\textbf{Lecturer:} Here is the problem. A Si$^+$ ion of energy $E_0=1000$~eV starts a cascade in an infinite medium of Si atoms. Treat ion and atoms as hard spheres of equal mass, each struck atom as initially at rest, and impact positions as random. Neglect binding and electronic losses. The collision density $f(E)$ is the expected number of collisions, per unit energy of the incoming particle, summed over the whole cascade. For collisions with incoming energies from $E_1=10$~eV to $E_2=20$~eV, find their number $N$ and the mean cosine $\bar\mu$ between the incoming particle's direction and the ion's initial direction.

\textbf{Student:} By then the direction is surely forgotten, so $\bar\mu=0$.

\textbf{Lecturer:} Test that on one collision. Let $\mathbf v'$ be the velocity before it, and $\mathbf v_1,\mathbf v_2$ the velocities after it. For equal masses,
\begin{equation}
\mathbf v'=\mathbf v_1+\mathbf v_2,\qquad v'^2=v_1^2+v_2^2 .
\end{equation}
Hence $\mathbf v_1\cdot\mathbf v_2=0$ and $\mathbf v'\cdot\mathbf v_i=v_i^2$. Either particle, leaving with energy $E$ after a collision at $E'$, has direction cosine $\sqrt{E/E'}$ to the incoming path.

\textbf{Student:} That is one collision. A long history must lose more than a short one.

\textbf{Lecturer:} Random azimuths average away the sideways terms, so the mean cosines multiply. For a history with energies $E_0,e_1,\dots,e_{n-1},E$,
\begin{equation}
\sqrt{\frac{e_1}{E_0}}\,\sqrt{\frac{e_2}{e_1}}\cdots\sqrt{\frac{E}{e_{n-1}}}=\sqrt{\frac{E}{E_0}} .
\end{equation}
The intermediate energies cancel. Every history ending at $E$ has the same mean, so
\begin{equation}
\mu(E)=\sqrt{E/E_0} .
\end{equation}

\textbf{Student:} Then where do the hard spheres enter?

\textbf{Lecturer:} In the number of collisions. With impact parameter $b$ and contact distance $D$ between centres, the transferred energy is $T=E'(1-b^2/D^2)$. Random impact makes $b^2$ uniform, so $T$ is uniform between 0 and $E'$, and so is $E'-T$. The two outgoing particles together have energy density $2/E'$, and each collides again. For $E<E_0$,
\begin{equation}
f(E)=\frac{2}{E_0}+\int_E^{E_0}\frac{2}{E'}\,f(E')\,dE' .
\end{equation}
The first term comes from the ion's first collision. Differentiation gives $f'=-2f/E$, so $E^2f$ is constant. Since $f\to2/E_0$ as $E\to E_0$ from below,
\begin{equation}
f(E)=\frac{2E_0}{E^2} .
\end{equation}
Integrating over the window,
\begin{equation}
N=2E_0\left(\frac1{E_1}-\frac1{E_2}\right)
=2(1000\ \mathrm{eV})\left(\frac{1}{10\ \mathrm{eV}}-\frac{1}{20\ \mathrm{eV}}\right)=100 .
\end{equation}

\textbf{Student:} Impossible! The incoming energies in that window add up to
\begin{equation}
\int_{E_1}^{E_2}E\,f(E)\,dE=2E_0\ln\frac{E_2}{E_1}=1386\ \mathrm{eV},
\end{equation}
more than the ion brought in.

\textbf{Lecturer:} You have added collisions at different times. A particle leaving one collision in the window may enter another there, and its energy is then counted again. Each single collision conserves energy.

\textbf{Student:} Fine. And the mean cosine?

\textbf{Lecturer:} Weight $\mu$ by $f$:
\begin{equation}
\bar\mu=\frac1N\int_{E_1}^{E_2}\frac{2E_0}{E^2}\sqrt{\frac{E}{E_0}}\,dE
=\frac{2\sqrt{E_1E_2/E_0}}{\sqrt{E_1}+\sqrt{E_2}}=0.117 .
\end{equation}
The units cancel: numerator and denominator both carry $\mathrm{eV}^{1/2}$. At the lower edge, $\mu(E_1)=0.100$. An isotropic distribution would give zero, so in this model the window still remembers the ion's direction.

Incoming energy $E$ runs along the logarithmic axis of the plot, and the curve gives the mean cosine $\mu(E)$ for a fixed ion energy $E_0=1000$ eV. The cosine falls steadily as the energy drops, but it is still above zero between the lines at $E_1$ and $E_2$, where the curve crosses the level $\bar\mu=0.117$.

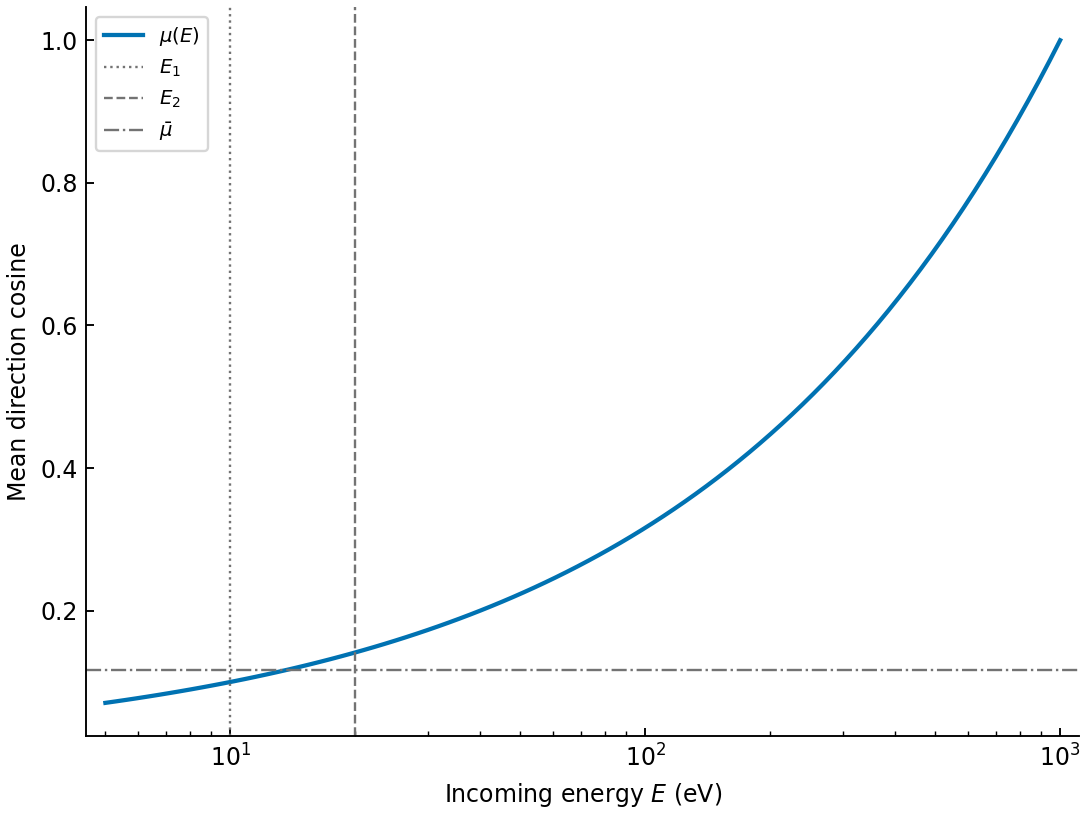

